# Finding the field from a slope

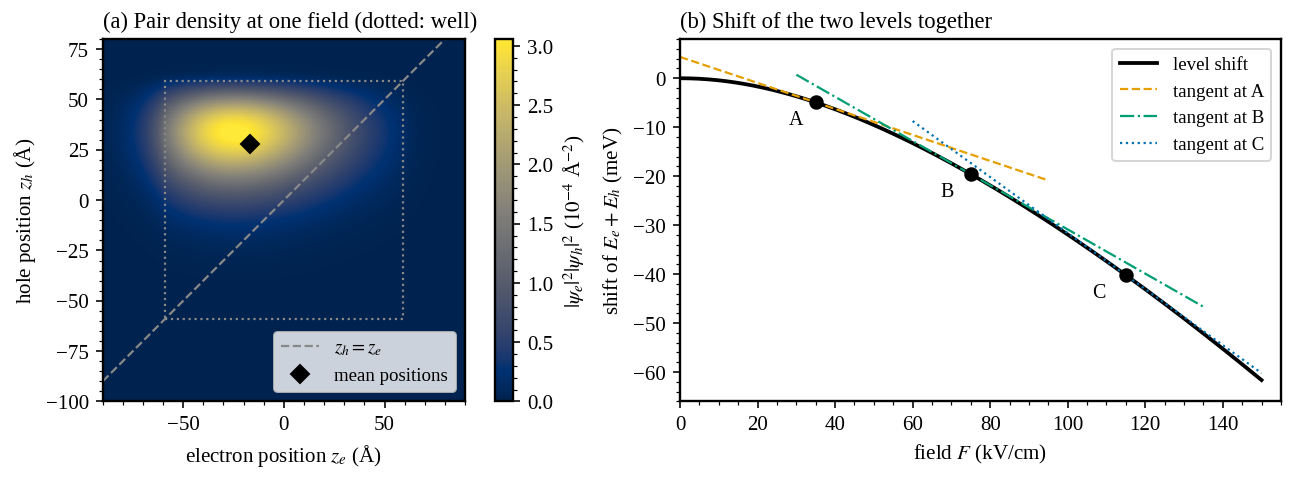

The map on the left was calculated at one electric field, and nothing on the map says which. We're going to recover that field using the curve on the right.

The system is a semiconductor well, 118 Å wide, holding one electron and one heavy hole. Their wavefunctions come from a model calculation with the field pointing across the well. The map shows how probable each combination of positions is, with the electron along the horizontal axis and the hole along the vertical.

Look at the black diamond, which marks the two mean positions. On the dashed diagonal, electron and hole would sit at the same place. So go straight down from the diamond until you meet that diagonal. The length of that drop is the mean separation of the pair, and I read about 45 Å.

Now to the right panel. The black curve is the shift of the two energy levels added together, $E_e + E_h$, as the field $F$ grows. Its slope has a simple meaning:

$$\frac{d(E_e+E_h)}{dF} = -e\left(\langle z_h\rangle - \langle z_e\rangle\right)$$

Here $e$ is the elementary charge and the brackets are the mean positions. The wavefunctions do change with the field, but that adds nothing to the slope, because to first order the energy of a stationary state doesn't respond to small changes of its wavefunction. What remains is charge times distance: the dipole of the pair.

For the units, one kV/cm acting over one ångström is 0.01 meV. Our 45 Å therefore demands a slope of −0.45 meV per kV/cm. Which tangent has it?

Take each line from end to end:

- **Orange:** falls about 25 meV over 95 kV/cm, so 0.26.
- **Green:** falls about 47 meV over 105 kV/cm, so 0.45.
- **Blue:** falls about 51 meV over 90 kV/cm, so 0.57.

Green it is. Find the dot where the green line touches the curve and go straight down to the field axis. The number you land on is the field of the map. It is the only candidate, because the curve keeps getting steeper across the whole range drawn, so each separation occurs at just one field.

How well do we know it? Between A and C the slope changes by about 0.3 over 80 kV/cm, or roughly 0.004 for each kV/cm. If I misread the separation by 2 Å, the slope is off by 0.02, and the field by about 5 kV/cm.

It matters that the diamond marks the means. The brightest spot of the map lies further up and to the left, with a separation of nearly 60 Å. That would call for a slope steeper than the blue line's and send us beyond C. The energy responds to the whole distribution, including the broad, dimmer part that trails back towards the diagonal.

The same slopes tell us how the pair responds. Compare A with B on the field axis: the field more than doubles. The slope, and with it the separation, grows only by a factor of about 1.7. An ideally polarizable object would keep the two in proportion, and the curve would be a parabola. Here the walls intervene. On the map, the bright region is already pressed up towards the top edge of the dotted square, where the hole meets its wall. More field can still pull the pair apart, but each further step gains less.

If you want to try this on a measured absorption line, remember whose separation you are measuring. The two levels here leave out the attraction between electron and hole; the line includes it. The slope rule holds there too, but it now gives the separation of the bound pair, which the attraction draws slightly closer together than the pair on our map. So the line moves slightly less than the black curve: at the field we just found, the difference is about 0.9 meV.

Timing: a run of the calculation behind this took 0.7 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
